# Magnetically induced miscibility gap and the Nishizawa horn: problems with solutions

**Conventions.** All energies, entropies and heat capacities are per mole of atoms at fixed pressure. The mole fraction of the solute is $x$, the Curie temperature is $T_C(x)$, and $T_C'=dT_C/dx$. The reduced temperature is $t=T/T_C$. A positive interaction parameter $\Omega$ favours unmixing.

## Problem 1. Curvature of the magnetic free energy (4 marks)

The magnetic part of the Gibbs energy is $G_{mag}=T_C(x)\,\varphi(T/T_C)$. The Curie temperature is linear in $x$, and the moment per atom is fixed, so that $\varphi$ has no further dependence on $x$. Express $\partial^2G_{mag}/\partial x^2$ through the magnetic heat capacity $C_{mag}$, away from $t=1$.

**Solution.** The magnetic entropy is
$$S_{mag}=-\frac{\partial G_{mag}}{\partial T}=-\varphi'(t),$$
and the heat capacity at fixed composition follows as
$$C_{mag}=T\frac{\partial S_{mag}}{\partial T}=-t\,\varphi''(t).$$

At fixed $T$, $\partial t/\partial x=-t\,T_C'/T_C$. The first composition derivative is therefore
$$\frac{\partial G_{mag}}{\partial x}=T_C'\,[\varphi-t\varphi'].$$

Since $T_C'$ is constant and $d(\varphi-t\varphi')/dt=-t\varphi''=C_{mag}$, the second derivative is
$$\boxed{\frac{\partial^2G_{mag}}{\partial x^2}=-C_{mag}\,T\,\frac{(T_C')^2}{T_C^2}}$$

A positive heat capacity makes this curvature negative whenever $T_C'\neq0$. The sign of $T_C'$ does not matter.

## Problem 2. The spinodal condition (3 marks)

Add regular-solution mixing,
$$G=\Omega x(1-x)+RT[x\ln x+(1-x)\ln(1-x)]+G_{mag},$$
up to terms linear in $x$. Find the condition for the spinodal.

**Solution.** Split a homogeneous alloy into equal halves of composition $x\pm\delta$. To second order, the Gibbs energy changes by $\tfrac12G''\delta^2$, where $G''=\partial^2G/\partial x^2$. The alloy is unstable to small fluctuations where $G''<0$.

The mixing terms contribute $RT/[x(1-x)]-2\Omega$. With Problem 1,
$$G''=\frac{RT}{x(1-x)}-2\Omega-C_{mag}T\frac{(T_C')^2}{T_C^2}.$$

Where $G''$ passes continuously through zero, the spinodal obeys
$$\boxed{\frac{RT}{x(1-x)}-2\Omega=C_{mag}T\frac{(T_C')^2}{T_C^2}}$$

If $C_{mag}$ jumps at the Curie line, $G''$ can change sign by a jump. The Curie line itself is then an edge of the unstable region.

## Problem 3. Heat capacity of the Weiss model (5 marks)

Take spin one-half on every atom and a mean field. With reduced magnetisation $m$, the magnetic free energy before minimisation is
$$g(m)=-\tfrac12RT_Cm^2+RT\,\sigma(m),$$
$$\sigma(m)=\tfrac{1+m}{2}\ln\tfrac{1+m}{2}+\tfrac{1-m}{2}\ln\tfrac{1-m}{2}.$$
Find $C_{mag}$ and its largest value.

**Solution.** The ratio $g/T_C$ depends on $m$ and $t$ alone, so the minimum has the form $T_C\varphi(t)$ required in Problem 1.

Since $\sigma'(m)=\operatorname{artanh}m$, the stationary condition is $T\operatorname{artanh}m=T_Cm$. Put $m=\tanh u$ with $u>0$. Then
$$t=\frac{\tanh u}{u}.$$

This solution exists for $t<1$. There $g''(0)=R(T-T_C)<0$, so $m=0$ is not the minimum. For $t>1$ the minimum is $m=0$, $\varphi=-Rt\ln2$ and $C_{mag}=0$.

The magnetic energy is $U=-\tfrac12RT_Cm^2$. At the minimum $dU=T\,dS$, so $C_{mag}=dU/dT$ at fixed $x$. Differentiating both $-\tfrac12\tanh^2u$ and $t$ with respect to $u$ gives
$$\frac{C_{mag}}{R}=\frac{2u^2\tanh u}{\sinh2u-2u}=\frac{2u^3}{\sinh2u-2u}\cdot\frac{\tanh u}{u}.$$

The series of $(\sinh2u-2u)/u^3$ has positive coefficients, so the first factor falls as $u$ grows. The second factor falls too. Since $t$ also falls with $u$, $C_{mag}$ rises with temperature up to $T_C$. The limit $u\to0$ gives the peak:
$$\boxed{C_{mag}(T_C^-)=\tfrac32R,\qquad C_{mag}(T_C^+)=0}$$

## Problem 4. The horn along the Curie line (6 marks)

Let $T_C'<0$ and $T_C>0$ for $0\le x\le1$. Write $T_\Omega=\Omega/(2R)$ for the top of the spinodal without magnetism. Use the heat capacity of Problem 3.

(a) Show that, if $T_C(1/2)<T_\Omega$, the ferromagnetic side of the Curie line loses stability at one composition $x_t<1/2$.

(b) Let $T_t=T_C(x_t)>T_\Omega$. Show that the miscibility gap ends at $T_t$, and describe the unstable region between $T_\Omega$ and $T_t$.

**Solution.** (a) On the ferromagnetic side of the Curie line $T=T_C$ and $C_{mag}=3R/2$, so that
$$G''=h(x)=\frac{RT_C}{x(1-x)}-2\Omega-\frac{3R(T_C')^2}{2T_C}.$$

For $0<x<1/2$, both $T_C$ and $1/[x(1-x)]$ fall with $x$, while $1/T_C$ rises. Thus $h$ falls strictly. It tends to $+\infty$ at $x\to0$. At $x=1/2$ its first two terms sum to $4R[T_C(1/2)-T_\Omega]<0$, so $h<0$. Hence $h$ has one zero, $x_t$.

(b) *At and above $T_t$.* On the paramagnetic side,
$$G''=\frac{RT}{x(1-x)}-2\Omega\ge4R(T-T_\Omega)>0.$$

On the ferromagnetic side, $x<x_t$. There
$$\frac{G''}{T}\ge\frac{R}{x(1-x)}-\frac{2\Omega}{T}-\frac{3R(T_C')^2}{2T_C^2}.$$
The right-hand side exceeds its value at $(x_t,T_t)$, which is $h(x_t)/T_t=0$.

The slope $\partial G/\partial x$ is continuous across the Curie line, because $\varphi$ and $\varphi'$ are. The curve $G(x)$ is therefore strictly convex, and there is no gap.

*Between $T_\Omega$ and $T_t$.* Let $x_C(T)$ be the composition with $T_C=T$. It lies between $x_t$ and $1/2$, so the ferromagnetic side has $G''=h(x_C)<0$ there. The curve is not convex, and a gap exists.

At fixed $T$, raising $x$ towards $x_C$ lowers $1/[x(1-x)]$ and raises both $C_{mag}$ and $1/T_C^2$. Thus $G''$ falls and crosses zero once, at $x_s(T)$. The paramagnetic side remains locally stable. The unstable region is
$$x_s(T)<x<x_C(T),$$
with the Curie line as one edge.

At $T_t$ every $x<x_t$ has $G''>0$. By continuity $x_s\to x_t$ as $T\to T_t$ from below, while $x_C\to x_t$ as well. The region closes to a point on the Curie line: this is the Nishizawa horn.

## Problem 5. The tip is a tricritical point (5 marks)

Minimise over composition at fixed exchange potential $\mu=\partial G/\partial x$. Show that the continuous magnetic transition ends at $x_t$.

**Solution.** Let $G_0(x)$ be the Gibbs energy at $m=0$, and let $x_0$ satisfy $G_0'(x_0)=\mu$. Write $\delta=x-x_0$, $s=m^2$, $g_2=G_0''(x_0)>0$ and $g_3=G_0'''(x_0)$.

With $\sigma(m)=-\ln2+s/2+s^2/12+s^3/30+\dots$, the potential $\Phi=G-\mu x$ becomes
$$\Phi-\Phi_0=\tfrac12R[T-T_C(x_0)]s-\tfrac12RT_C'\delta s+\tfrac12g_2\delta^2+\tfrac16g_3\delta^3+RT\left(\tfrac{s^2}{12}+\tfrac{s^3}{30}\right)+\dots$$

To leading order the minimum over $\delta$ lies at $\delta=\delta_1s$, with $\delta_1=RT_C'/(2g_2)$. The next correction to $\delta$ leaves the $s^3$ term unchanged, because the quadratic part is stationary. The coefficients of $m^4$ and $m^6$ are therefore
$$b_4=\frac{RT}{12}-\frac{(RT_C')^2}{8g_2},\qquad b_6=\frac{RT}{30}+\frac{g_3\delta_1^3}{6}.$$

Setting $b_4=0$ on the Curie line gives
$$g_2=\frac{RT_C}{x(1-x)}-2\Omega=\frac{3R(T_C')^2}{2T_C},$$
which is $h(x_t)=0$.

For $x_t<1/2$ and $T_C'<0$, both $g_3=RT[(1-x)^{-2}-x^{-2}]$ and $\delta_1$ are negative, so $b_6>0$. In Landau theory, vanishing coefficients of $m^2$ and $m^4$ with a positive coefficient of $m^6$ define a tricritical point.

For $x_0<x_t$, $b_4>0$ and the transition is continuous. Just beyond $x_t$, $b_4<0$ and $m$ jumps. The composition jumps with it, since $\delta\approx\delta_1m^2$. The two coexisting phases are the sides of the gap, and they merge at $(x_t,T_t)$.

## Problem 6. A section through bcc Fe-Cr-Co (4 marks)

Let $x$ be the Cr fraction and keep the ratio $r=c_{Co}/(c_{Fe}+c_{Co})$ fixed, including in every fluctuation. The ternary model has ideal mixing entropy, pair terms $\Omega_{ij}c_ic_j$, and $T_C=T_{Fe}+a\,c_{Co}-b\,c_{Cr}$. Reduce it to the form of Problem 2.

**Solution.** The fractions are $c_{Fe}=(1-r)(1-x)$, $c_{Co}=r(1-x)$ and $c_{Cr}=x$. The entropy sum is
$$\sum_i c_i\ln c_i=x\ln x+(1-x)\ln(1-x)+(1-x)[r\ln r+(1-r)\ln(1-r)].$$
The last term is linear in $x$ and has no curvature.

In the Fe-Co pair term, use $(1-x)^2=(1-x)-x(1-x)$. Apart from a linear term, the pair energy is $\Omega x(1-x)$, with
$$\Omega=(1-r)\Omega_{FeCr}+r\,\Omega_{CoCr}-r(1-r)\Omega_{FeCo}.$$

The Curie temperature is linear:
$$T_C(x)=T_{Fe}+ar-(ar+b)x,\qquad T_C'=-(ar+b).$$

Problems 1 to 5 now apply to fluctuations within this section.

## Problem 7. Instability of a magnet alloy during annealing (6 marks)

An alloy on the section $r=$ 0.2 has Cr fraction 0.26 and is annealed at 850 K. For bcc iron take $T_{Fe}=$ 1043 K (compiled value, Arale Brännvall 2024). The other parameters are assumed, as is the spin-one-half moment on every atom:

| Assumed parameter | Value |
|---|---|
| $a$ | 400 K |
| $b$ | 900 K |
| $\Omega_{FeCr}$ | 13 kJ/mol |
| $\Omega_{CoCr}$ | 10 kJ/mol |
| $\Omega_{FeCo}$ | −6 kJ/mol |

Locate the tip of the horn and decide whether the homogeneous alloy is unstable.

**Solution.** *Section parameters.* Problem 6 gives $\Omega=$ 13.4 kJ/mol, $T_C(0)=$ 1123 K and $T_C'=$ −980 K. The spinodal without magnetism has its top at $T_\Omega=$ 803 K. Since $T_C(1/2)=$ 633 K is lower, the premise of Problem 4(a) is met.

*Tip of the horn.* Solving $h(x)=0$ gives
$$x_t=0.241,\qquad T_t=886\ \text{K}.$$

This temperature lies above $T_\Omega$, so Problem 4(b) applies. At the same composition, the spinodal without magnetism would lie at $2\Omega x_t(1-x_t)/R=$ 589 K.

*Unstable interval.* The annealing temperature lies between $T_\Omega$ and $T_t$. The Curie composition there is $x_C=$ 0.279, and the spinodal equation gives $x_s=$ 0.240. The alloy composition lies between them.

The temperature $T$ is varied from just above $T_\Omega$ to just below $T_t$, and the two edges of the unstable region, $x_s(T)$ and $x_C(T)$, are plotted for the section $r=$ 0.2 with $\Omega=$ 13.4 kJ/mol and the Curie temperatures given above. The region between the curves narrows to the tip of the horn mainly because $x_C$ falls, while $x_s$ changes much less. The point for the annealed alloy lies inside it.

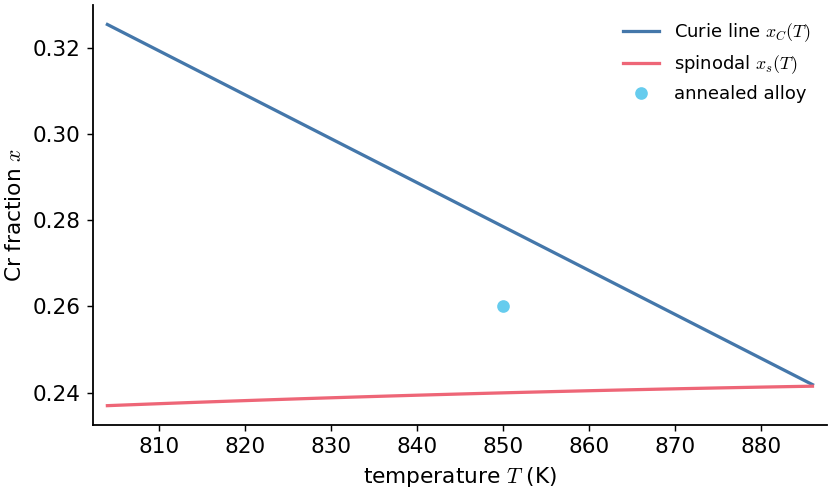

*Check by curvature.* The alloy has $T_C=$ 868 K, and the Weiss equation gives $C_{mag}=$ 12.1 J/(mol K). The two parts of $G''$ are

- mixing: 10.0 kJ/mol
- magnetism: −13.1 kJ/mol

Their sum, −3.04 kJ/mol, is negative. **The homogeneous model alloy is unstable.** Without the magnetic term it would be stable at this temperature, as would every composition on the section.

Fluctuations that lower the Cr fraction raise the local $T_C$. Regions whose Cr fraction grows beyond $x_C$ become paramagnetic at the annealing temperature. In this model the magnetic heat capacity thus drives the separation into a Cr-poor ferromagnetic phase and a Cr-rich paramagnetic phase.